# Notes: how a cobalt thickness sampling plan responds to changes

**Question.** I estimate the mean cobalt film thickness of a low-volume process by X-ray fluorescence, on a fixed time budget. How do the best plan and its standard error respond if

1. the time cost of a lot falls to a quarter,
2. the wafer-to-wafer standard deviation doubles,
3. the counting time per site falls to a quarter,
4. the number of available lots is capped at 5?

Each change starts from the same baseline, and the budget stays the same.

## Model and conventions

I measure $a$ lots, $b$ wafers per lot and $n$ sites per wafer, with one reading per site:

$$y_{ijk}=\mu+L_i+W_{ij}+E_{ijk}.$$

The random terms are independent with zero mean and standard deviations $\sigma_L,\sigma_W,\sigma_E$. The term $E$ contains both the thickness variation between sites and the counting noise. My target is the process mean $\mu$, not the mean of one finite set of lots. The variance of the grand mean and the cost are

$$V=\frac{\sigma_L^2}{a}+\frac{\sigma_W^2}{ab}+\frac{\sigma_E^2}{abn},\qquad C=a\,c_L+ab\,c_W+abn\,c_S .$$

All standard deviations and unit costs are positive. I treat $a,b,n$ as continuous during the minimization and check whole numbers afterwards.

My model process has these assumed parameters:

- standard deviations: $\sigma_L$ = 0.4 nm, $\sigma_W$ = 0.2 nm, $\sigma_E$ = 0.4 nm;
- costs: $c_L$ = 3200 s per lot, $c_W$ = 200 s per wafer, $c_S$ = 50 s per site.

The budget is $C$ = 40000 s. The numerical results below belong to this model.

## The result I need

The number of lots cancels from the product of cost and variance:

$$CV=(c_L+b\,c_W+bn\,c_S)\left(\sigma_L^2+\frac{\sigma_W^2}{b}+\frac{\sigma_E^2}{bn}\right).$$

The Cauchy–Schwarz inequality gives

$$CV\ge S^2,\qquad S=\sigma_L\sqrt{c_L}+\sigma_W\sqrt{c_W}+\sigma_E\sqrt{c_S}.$$

Equality requires

$$\frac{\sqrt{c_L}}{\sigma_L}=\frac{b\sqrt{c_W}}{\sigma_W}=\frac{bn\sqrt{c_S}}{\sigma_E},$$

and therefore

$$b^*=\frac{\sigma_W}{\sigma_L}\sqrt{\frac{c_L}{c_W}},\qquad n^*=\frac{\sigma_E}{\sigma_W}\sqrt{\frac{c_W}{c_S}}.$$

The budget then fixes the number of lots:

$$a^*=\frac{C\,\sigma_L}{\sqrt{c_L}\,S}.$$

The smallest standard error at fixed budget is $S/\sqrt C$. It is linear in the three terms of $S$, so I can predict responses from their shares. If a change multiplies one term by $g$ and that term has share $f$ of $S$, the standard error changes by the fraction $f(g-1)$.

In the baseline the lot, wafer and site shares are 80 %, 10 % and 10 %. Substituting $a^*$ shows that the lot share is also the lot level's share of the variance: $\sigma_L^2/(a^*V)=\sigma_L\sqrt{c_L}/S$.

## Predictions by reasoning

**1. Cheaper lots.** Both $\sqrt{c_L}$ and $S$ fall, so $a^*$ rises and the plan uses more lots. Since $b^*\propto\sqrt{c_L}$, the number of wafers per lot halves. The formula for $n^*$ contains no lot quantity, so the sites per wafer stay put. The lot term of $S$ halves, and the standard error should fall by half the lot share, 40 %.

**2. Wafers differ more.** I should visit more wafers and spend less on each: $b^*$ doubles and $n^*$ halves. Their product,

$$b^*n^*=\frac{\sigma_E}{\sigma_L}\sqrt{\frac{c_L}{c_S}},$$

does not contain $\sigma_W$. The same number of sites per lot is therefore spread over twice as many wafers. The wafer term doubles, so the standard error should rise by the whole wafer share, 10 %.

**3. Shorter counts.** Each reading becomes noisier but cheaper, so the sign needs an argument. I assume that counting takes up the whole site cost and that the counting variance is inversely proportional to counting time. Let $v$ be its baseline value, a part of $\sigma_E^2$. After the change,

$$\sigma_E'^2=\sigma_E^2+3v,\qquad c_S'=\frac{c_S}{4},\qquad g=\frac12\sqrt{1+\frac{3v}{\sigma_E^2}} .$$

For $0<v<\sigma_E^2$ this factor lies between $1/2$ and 1. The standard error must fall, by less than half the site share. The number of sites per wafer grows by the factor $2\sqrt{1+3v/\sigma_E^2}$, between 2 and 4, while $b^*$ does not move.

**4. Fewer lots.** The cap halves the baseline number of lots, so the lot part of the variance doubles. The budget released by the missing lots can buy wafers and sites, but these cannot reduce the lot part. If I kept the old $b$ and $n$, the whole variance would double and half the budget would remain unspent. The standard error must therefore rise by a factor between 1.26 and $\sqrt2$.

## Calculation

For changes 1 to 3 I insert the new parameters into $b^*$, $n^*$, $a^*$ and $S/\sqrt C$. In change 3 I take an assumed $v$ = 0.03 nm², which gives $\sigma_E'$ = 0.500 nm.

Change 4 needs one more step, because $a$ is no longer free. At fixed $a$, the budget left for wafers and sites is $C-ac_L=ab(c_W+nc_S)$. Eliminating $b$ gives

$$V=\frac{\sigma_L^2}{a}+\frac{(c_W+nc_S)(\sigma_W^2+\sigma_E^2/n)}{C-ac_L}.$$

The numerator of the second term is smallest at the same $n^*$ as before, so

$$V(a)=\frac{\sigma_L^2}{a}+\frac{(\sigma_W\sqrt{c_W}+\sigma_E\sqrt{c_S})^2}{C-ac_L}.$$

Both terms are convex for $0<a<C/c_L$, and the minimum lies at $a^*$. The cap is below $a^*$, so the best choice is to use all 5 lots. The wafers per lot become

$$b=\frac{C-ac_L}{a(c_W+n^*c_S)} .$$

In the table, SE is the standard error of the mean. The last column keeps the baseline $b$ and $n$. For changes 1 to 3 it adjusts $a$ to spend the budget; for change 4 it uses the capped number of lots.

| Case | $b$ | $n$ | $a$ | Best SE (nm) | Change in SE (%) | SE with old $b,n$ (nm) |
|---|---:|---:|---:|---:|---:|---:|
| Baseline | 2 | 4 | 10 | 0.141 | – | 0.141 |
| 1. Lot cost / 4 | 1 | 4 | 33.3 | 0.0849 | −40 | 0.0894 |
| 2. $\sigma_W$ × 2 | 4 | 2 | 9.09 | 0.156 | 10 | 0.161 |
| 3. Counting time / 4 | 2 | 10 | 10.4 | 0.136 | −3.75 | 0.140 |
| 4. Capped lots | 12 | 4 | 5 | 0.183 | 29.1 | 0.200 |

The signs and sizes agree with the predictions. In change 4 the standard error grows by a factor of 1.29, inside the predicted interval. Even an unlimited budget could not bring it below $\sigma_L/\sqrt a$ = 0.179 nm with the capped number of lots.

Eliminating $b$ at fixed $a$ and setting $n=n^*$ gave $V(a)$, whose square root is plotted here against the number of lots, with the baseline standard deviations and unit costs and the budget of 40000 s held fixed. The standard error is smallest at $a^*$ and rises beyond it, where little budget is left for wafers and sites. At the cap the curve already runs close to the lot part alone, so the extra wafers and sites have little left to reduce.

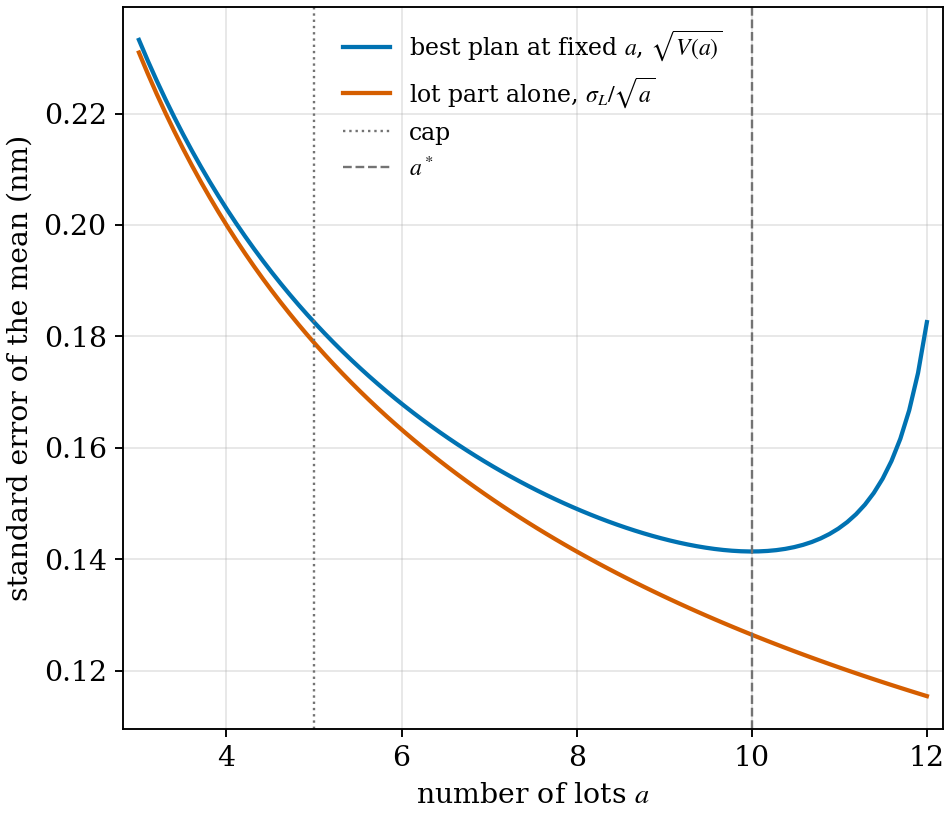

## Whole lots

All values of $b$ and $n$ in the table are whole numbers, but $a$ is fractional in changes 1 to 3. If I round $a$ down and keep $b$ and $n$, I stay within budget. Since $V\propto1/a$, the standard error is multiplied by $\sqrt{a/\lfloor a\rfloor}$: 1.005, 1.005 and 1.019 for the three changes. The whole-lot standard errors are then 0.0853 nm, 0.156 nm and 0.139 nm. Changes 1 and 3 still improve on the baseline, and change 2 still worsens it.